# Pulse edges and the loaded quality factor: margin comments on a wrong attempt

**1. Beside "a matched series circuit".** Model a 60 MHz oxygen capacitive reactor as a coil $L$ in series with a capacitance $C$ (sheaths and tuning capacitor) and a resistance $R$ (plasma and coil losses). The generator, referred to this loop through an ideal transformer, is an emf $V\sin\omega t$ behind a resistance $R_s$. Pulsing switches the emf abruptly and leaves $R_s$ in the loop. All elements are linear and constant, so the results describe the circuit at a fixed plasma state. The loop is tuned, $\omega^2LC=1$, and its envelope changes little in one cycle. Amplitudes are peak values and powers are cycle averages.

The steady current amplitude, load power and stored energy are

$$A_\infty=\frac{V}{R+R_s},\qquad P_\infty=\tfrac12RA_\infty^2,\qquad W_\infty=\tfrac12LA_\infty^2. \tag{1}$$

For a given generator, $P_\infty$ is greatest at $R=R_s$, which is the match. Take the assumed model values $L$ = 400 nH, $R$ = 2 Ω and $P_\infty$ = 500 W. Tuning then requires $C$ = 17.6 pF.

**2. The wrong attempt.** "The resonator has the quality factor $Q_0=\omega L/R$. Its amplitude time constant is therefore

$$\tau_0=\frac{2Q_0}{\omega}=\frac{2L}{R}.\qquad\text{(wrong)} \tag{2}$$

The matched current amplitude rises as $A_\infty(1-e^{-t/\tau_0})$, with $A_\infty=V/(2R)$, and falls after switch-off as $A_\infty e^{-t/\tau_0}$. The edges of the reactor have the time constant 400 ns."

**3. The symptom: energy appears from nowhere.** With the emf off, the heat released in the loop must equal the energy that was stored. The current passes through both $R$ and $R_s=R$, so a decay with any time constant $\tau$ releases

$$E=\int_0^\infty\tfrac12(2R)A_\infty^2e^{-2t/\tau}\,dt=\tfrac12RA_\infty^2\tau. \tag{3}$$

Inserting (2) gives $E=LA_\infty^2=2W_\infty$. The model stores 0.100 mJ, yet the attempt extracts 0.200 mJ from it.

**4. The faulty line.** It is (2). The unloaded $Q_0$ counts the loss in $R$ and omits that in $R_s$. The attempt keeps the source resistance when it finds the final current and drops it when it finds the damping. This amounts to holding the amplitude at the generator terminals at $V/2$ throughout the rise. At current amplitude $A$ that voltage is really $V-R_sA$: it starts at $V$ and sinks to $V/2$ as the current builds up.

**5. The mended derivation.** With capacitor charge $q$ and current $i=dq/dt$, Kirchhoff's voltage law for the whole loop reads

$$L\frac{di}{dt}+(R+R_s)\,i+\frac qC=V\sin\omega t. \tag{4}$$

Free solutions $e^{st}$ obey $Ls^2+(R+R_s)s+1/C=0$. Hence $s=-\gamma\pm\mathrm{j}\omega_d$, where $\mathrm{j}^2=-1$ and

$$\gamma=\frac{R+R_s}{2L},\qquad \omega_d=\sqrt{\omega^2-\gamma^2}.$$

Define the loaded quality factor as $\omega$ times the stored energy divided by the power lost in both resistances:

$$Q_L=\frac{\omega L}{R+R_s}=\frac{\omega}{2\gamma}.$$

Starting from $q=i=0$, the solution of (4) is

$$i(t)=A_\infty\left[\sin\omega t-\frac{\omega}{\omega_d}e^{-\gamma t}\sin\omega_dt\right].$$

For $Q_L\gg1$, the ratio $\omega_d/\omega=\sqrt{1-1/(4Q_L^2)}$ approaches one, and the two sines slip in phase by about $1/(4Q_L)$ during a time $1/\gamma$. In the model this is 0.0066 rad. Setting $\omega_d=\omega$ gives the envelopes for switch-on from rest and switch-off from the steady state:

$$A_{\rm on}=A_\infty(1-e^{-t/\tau_a}),\qquad A_{\rm off}=A_\infty e^{-t/\tau_a},\qquad \tau_a=\frac1\gamma.$$

The stored energy $LA^2/2$ decays twice as fast as the amplitude, with time constant $\tau_E=\tau_a/2$. Thus

$$\boxed{\tau_a=\frac{2Q_L}{\omega},\qquad \tau_E=\frac{Q_L}{\omega}}$$

and at the match

$$Q_L=\frac{\omega L}{2R},\qquad \tau_a=\frac LR,\qquad \tau_E=\frac{L}{2R}.$$

Equation (3) now gives $E=W_\infty$. Half of the stored energy ends in the load and half in the source resistance.

**6. Beside "energy time constant".** The time $\tau_E$ describes the decay: the load power falls to a fraction $p$ of $P_\infty$ in $\tau_E\ln(1/p)$. On the rising edge the power follows $P_\infty(1-e^{-t/\tau_a})^2$, which is not a single exponential. A pulse that starts from rest and is to reach $pP_\infty$ therefore needs the on-time

$$t_{\rm on}\ge\frac{2Q_L}{\omega}\ln\frac{1}{1-\sqrt p}. \tag{5}$$

This is the pulse-edge limit. The amplitude itself climbs from $1/10$ to $9/10$ of its final value in $\tau_a\ln9$.

**7. The size of the error.** Each edge time is proportional to the quality factor used, so the slip multiplies it by

$$\frac{Q_0}{Q_L}=1+\frac{R_s}{R}.$$

At the match this factor is 2, whatever the values of $L$ and $R$. For the model reactor:

| Quantity | Wrong (unloaded) | Mended (loaded) |
|---|---|---|
| Quality factor | 75.4 | 37.7 |
| Amplitude time constant (ns) | 400 | 200 |
| Energy decay time constant (ns) | 200 | 100 |
| Amplitude rise, 1/10 to 9/10 (ns) | 879 | 439 |
| Power rise from rest to 9/10 (ns) | 1188 | 594 |
| Power fall to 1/10 (ns) | 461 | 230 |

At the end of a single pulse of 1000 ns, the attempt predicts 84.3% of the steady load power, whereas the mended result is 98.7%. If the requirement is $p=9/10$, the attempt rejects this pulse as too short, although it satisfies (5).

The mended curve reaches $p=9/10$ at 594 ns, while the wrong one, stretched in time by a factor of 2, gets there only at 1188 ns. Both show the load power at the end of a pulse that starts from rest, as a fraction of $P_\infty$, against the pulse length for the matched loop with $L$ = 400 nH and $R=R_s$ = 2 Ω. Every pulse whose length lies between the two vertical lines meets the requirement, yet the attempt rejects it.

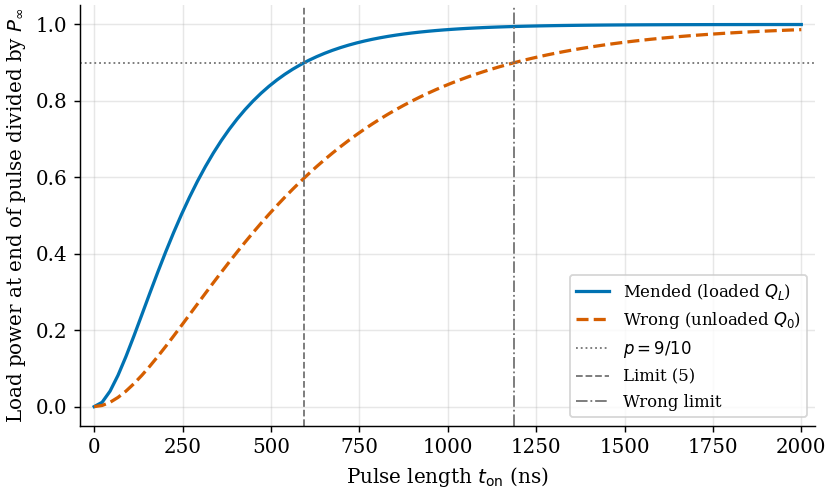

